# Steady current through CuBr between a copper electrode and a graphite electrode that blocks ions

**Question**

I am modelling a resistive-memory test cell: a layer of CuBr between a Cu electrode and a graphite electrode, held at 600 K. In the model, Cu⁺ ions, electrons and holes move in the layer and Br⁻ stays fixed. The copper electrode exchanges both ions and electrons with the layer, while graphite exchanges electrons alone. I make the graphite positive and wait for the steady state.

The ions then carry no current, so what does the remaining current depend on? Why should electrons and holes enter with different exponentials, and which way do the signs go? I would like to see it built up in steps, with numbers for a layer 1000 nm thick.

---

**Answer**

The steady current is electronic. It is set by how the voltage changes the copper activity, and with it the electron and hole densities, across the layer. The six problems below lead to the formula and then to your cell.

**Conventions.** The coordinate $x$ runs from copper ($x=0$) to graphite ($x=L$), and $e>0$. With $\phi$ the electric potential, the electrochemical potentials of ions and electrons are

$$\eta_i=\mu_i+e\phi,\qquad \eta_e=\mu_e-e\phi .$$

The voltage $V$ is that of graphite relative to copper, measured between leads of the same metal, so $\eta_e(L)-\eta_e(0)=-eV$. The current density $J$ is positive when it flows through the layer from graphite to copper.

**Premises.** The layer is isothermal, one-dimensional and locally neutral. Electrons and holes are in local equilibrium with each other, are non-degenerate and have constant mobilities. Both contacts pass electrons without a step in $\eta_e$. The voltage satisfies $V\ge 0$ and does not decompose the layer.

## Problem 1: What does the voltage do to the copper?

*Show that the ionic electrochemical potential is uniform in the steady state, and find the copper activity at the graphite.*

**Solution.** The net particle flux of copper ions is

$$N_i=-\frac{\sigma_i}{e^2}\frac{d\eta_i}{dx},$$

where $\sigma_i>0$ is the ionic conductivity. In the steady state no slab of the layer gains or loses copper, so $N_i$ has the same value at every $x$. Graphite blocks ions, so this value is zero. Hence $d\eta_i/dx=0$ throughout the layer.

A neutral copper atom is an ion plus an electron, so

$$\mu_{\rm Cu}=\eta_i+\eta_e=\mu_i+\mu_e .$$

Since $\eta_i$ is uniform, the whole difference comes from the electrons:

$$\mu_{\rm Cu}(L)-\mu_{\rm Cu}(0)=-eV .$$

The reversible electrode holds $\mu_{\rm Cu}(0)$ at the value of copper metal. Relative to that metal, the activity at the graphite is

$$a_{\rm Cu}(L)=e^{-eV/kT}.$$

A positive voltage therefore makes the graphite side poor in copper. For $V<0$ the same expression would exceed 1, and depositing copper metal on the graphite would lower the free energy. This is why the premises ask for $V\ge0$.

## Problem 2: How do the electron and hole densities follow?

*Let the ionic defects be dilute copper interstitials and copper vacancies, with concentrations $c_i$ and $c_v$ and local equilibrium $c_ic_v=c_F^2$. Define*

$$v(x)=\frac{\eta_e(0)-\eta_e(x)}{kT},\qquad s(x)=\frac{\mu_e(0)-\mu_e(x)}{kT}.$$

*Express the electron density $n$ and the hole density $p$ through $s$, and relate $s$ to $v$.*

**Solution.** Non-degenerate carriers in local equilibrium obey

$$n=n_0e^{-s},\qquad p=p_0e^{s},$$

where $n_0$ and $p_0$ are the densities at the copper electrode.

For the ions, write $c_i=c_Fe^{w}$ and $c_v=c_Fe^{-w}$. For dilute defects $\mu_i$ equals a constant plus $kTw$. Neutrality, $c_i+p=c_v+n$, becomes

$$2c_F\sinh w=n-p .$$

By Problem 1, the change of $\mu_{\rm Cu}=\mu_i+\mu_e$ from the copper electrode to $x$ is $-kTv$. With $w_0=w(0)$ this gives

$$-v=(w-w_0)-s\quad\Rightarrow\quad v=s+w_0-w .$$

Differentiating the neutrality condition gives $2c_F\cosh w\,(dw/ds)=-(n+p)$, and $2c_F\cosh w=c_i+c_v$. Therefore

$$\frac{dv}{ds}=1+\frac{n+p}{c_i+c_v}.$$

If the ionic defects far outnumber the electronic carriers, the fraction tends to zero and $s\to v$. The definitions also give $e[\phi(x)-\phi(0)]/kT=v-s$, so in this limit the electric potential is uniform. The electrons and holes then move by diffusion alone, with

$$n=n_0e^{-v},\qquad p=p_0e^{v}.$$

The condition compares concentrations. Mobilities do not enter it.

## Problem 3: What is the current?

*Let $\sigma_n$ and $\sigma_p$ be the electron and hole conductivities at the copper electrode. Find $J(V)$ in the limit of Problem 2.*

**Solution.** Local equilibrium makes the electrochemical potential of holes equal to $-\eta_e$. One gradient therefore drives both carriers, and their currents add. With $J$ counted from graphite to copper,

$$J=-\frac{\sigma_{\rm el}}{e}\frac{d\eta_e}{dx}=\frac{kT}{e}\,\sigma_{\rm el}\,\frac{dv}{dx}.$$

Constant mobilities make each conductivity proportional to its carrier density:

$$\sigma_{\rm el}=\sigma_ne^{-v}+\sigma_pe^{v}.$$

The ionic current is zero and no charge accumulates, so $J$ is independent of $x$. Integration from $x=0$, where $v=0$, to $x=L$, where $v=eV/kT$, gives

$$JL=\frac{kT}{e}\int_0^{eV/kT}\left(\sigma_ne^{-v}+\sigma_pe^{v}\right)dv ,$$

and so

$$\boxed{J=\frac{kT}{eL}\left[\sigma_n\left(1-e^{-eV/kT}\right)+\sigma_p\left(e^{eV/kT}-1\right)\right]}$$

The signs follow from Problem 1. Copper depletion removes electrons at the graphite, so their term saturates at $kT\sigma_n/(eL)$. It adds holes there, so their term grows exponentially. For $eV\ll kT$ both exponentials can be expanded, and the result is Ohm's law, $J=(\sigma_n+\sigma_p)V/L$.

## Problem 4: How much can the neglected field change?

*Let the ionic defects be finite in number, with $(n+p)/(c_i+c_v)\le\varepsilon$ throughout the layer. Bound the error of the boxed formula.*

**Solution.** Put $v_L=eV/kT$. The relation between $v$ and $s$ in Problem 2 gives $s\le v\le(1+\varepsilon)s$, hence

$$0\le v-s\le\varepsilon s\le\varepsilon v_L .$$

The current integral keeps its form, but its integrand is now $\sigma_ne^{-s}+\sigma_pe^{s}$. Compared with the integrand of Problem 3, the electron term is larger by a factor of at most $e^{\varepsilon v_L}$. The hole term is smaller by a factor of at least $e^{-\varepsilon v_L}$. The current therefore lies between $e^{-\varepsilon v_L}$ and $e^{\varepsilon v_L}$ times the boxed value.

A usable $\varepsilon$ follows from $n\le n_0$, $p\le p_0e^{v_L}$ and $c_i+c_v=2c_F\cosh w\ge2c_F$:

$$\varepsilon=\frac{n_0+p_0e^{eV/kT}}{2c_F}.$$

## Problem 5: How can both conductivities be read off, and where does the voltage drop?

*(a) Turn the boxed formula into a straight line. (b) Find $v(x)$ for $\sigma_p>0$.*

**Solution.** (a) For $V>0$, divide by $1-e^{-eV/kT}$. Since $(e^{v}-1)/(1-e^{-v})=e^{v}$,

$$\frac{J}{1-e^{-eV/kT}}=\frac{kT}{eL}\left(\sigma_n+\sigma_pe^{eV/kT}\right).$$

Plotted against $e^{eV/kT}$, the left side is a straight line. Its slope gives $\sigma_p$, and its intercept at zero abscissa gives $\sigma_n$. Currents at two different positive voltages therefore determine both.

(b) Integrate the current equation from the copper electrode to $x$ instead of to $L$. The combination

$$Y=\sigma_pe^{v}-\sigma_ne^{-v}$$

then satisfies $Y(x)=Y(0)+eJx/kT$, so it is linear in $x$. Solving the quadratic equation for $e^{v}$ and keeping its positive root gives

$$v(x)=\ln\frac{Y+\sqrt{Y^2+4\sigma_n\sigma_p}}{2\sigma_p}.$$

In particular, the point $x_{1/2}$ where half of the voltage has dropped, $v=eV/2kT$, lies at

$$\frac{x_{1/2}}{L}=\frac{J(V/2)}{J(V)} .$$

## Problem 6: The Cu | CuBr | graphite cell

*Apply the results at 600 K to a layer 1000 nm thick, with the graphite at 0.1 V, 0.2 V and 0.3 V. At the copper electrode take the assumed conductivities $\sigma_n=$ 2 × 10⁻⁹ S/cm and $\sigma_p=$ 10⁻⁸ S/cm. Both mobilities are assumed to be 0.1 cm²/(V s), and the defect concentration $c_F$ is assumed to be 10¹⁹ cm⁻³.*

**Solution.** These assumed parameters define a model CuBr layer, and the currents below belong to that model. The thermal voltage is $kT/e=$ 0.05170 V. Inserting it into the activity of Problem 1 and the two terms of the boxed formula gives:

| $V$ (V) | $a_{\rm Cu}$ at graphite | electron term (A/m²) | hole term (A/m²) | $J$ (A/m²) |
|---|---|---|---|---|
| 0.1 | 0.145 | 0.00885 | 0.306 | 0.315 |
| 0.2 | 0.0209 | 0.0101 | 2.42 | 2.43 |
| 0.3 | 0.00302 | 0.0103 | 17.1 | 17.1 |

The hole term is the larger one in every row. At 0.3 V the current is 47.4 times the value $(\sigma_n+\sigma_p)V/L$ that the small-voltage law would give, because the holes added near the graphite raise the conductivity there.

The electron term levels off near 0.0103 A/m², while the hole term keeps rising and the total current $J$ closes in on it. The plot shows both terms and their sum against $V$, on a logarithmic current axis, for the layer 1000 nm thick at 600 K with $\sigma_n=$ 2 × 10⁻⁹ S/cm and $\sigma_p=$ 10⁻⁸ S/cm at the copper electrode.

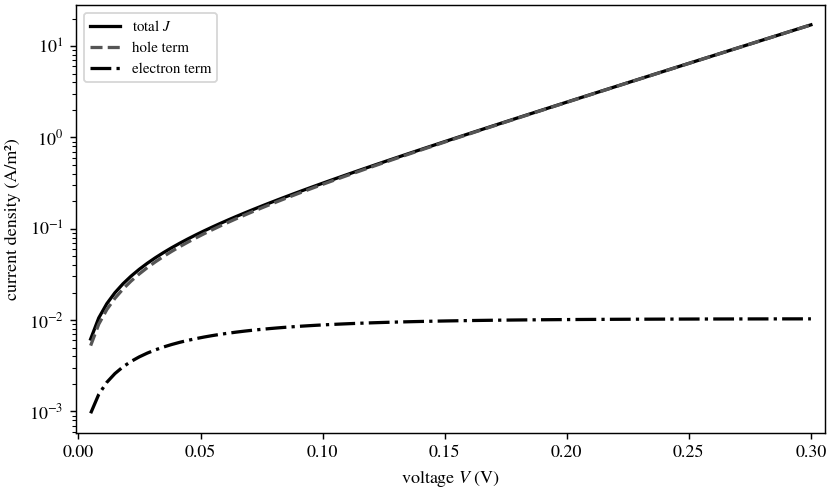

**Where the voltage drops.** At 0.3 V, Problem 5 puts the half-voltage point at $x_{1/2}=$ 52.6 nm from the copper. Half of the voltage thus drops in less than a tenth of the thickness, at the copper end. The same current crosses every plane, so the gradient of $\eta_e$ is steepest where the electronic conductivity is lowest.

**Check of the uniform potential.** From $n_0=\sigma_n/(eb)$ and $p_0=\sigma_p/(eb)$, with $b$ the common mobility, the densities at the copper electrode are $n_0=$ 1.25 × 10¹¹ cm⁻³ and $p_0=$ 6.24 × 10¹¹ cm⁻³. At 0.3 V the bound of Problem 4 is $\varepsilon=$ 1.03 × 10⁻⁵. The field neglected in Problem 3 therefore changes this current by a relative amount of at most 6.0 × 10⁻⁵.

For your cell with positive graphite, the steady current at 0.3 V is thus 17.1 A/m², flowing through the layer from graphite to copper. It is carried by electrons and holes, while the copper ions stay in balance under a uniform $\eta_i$.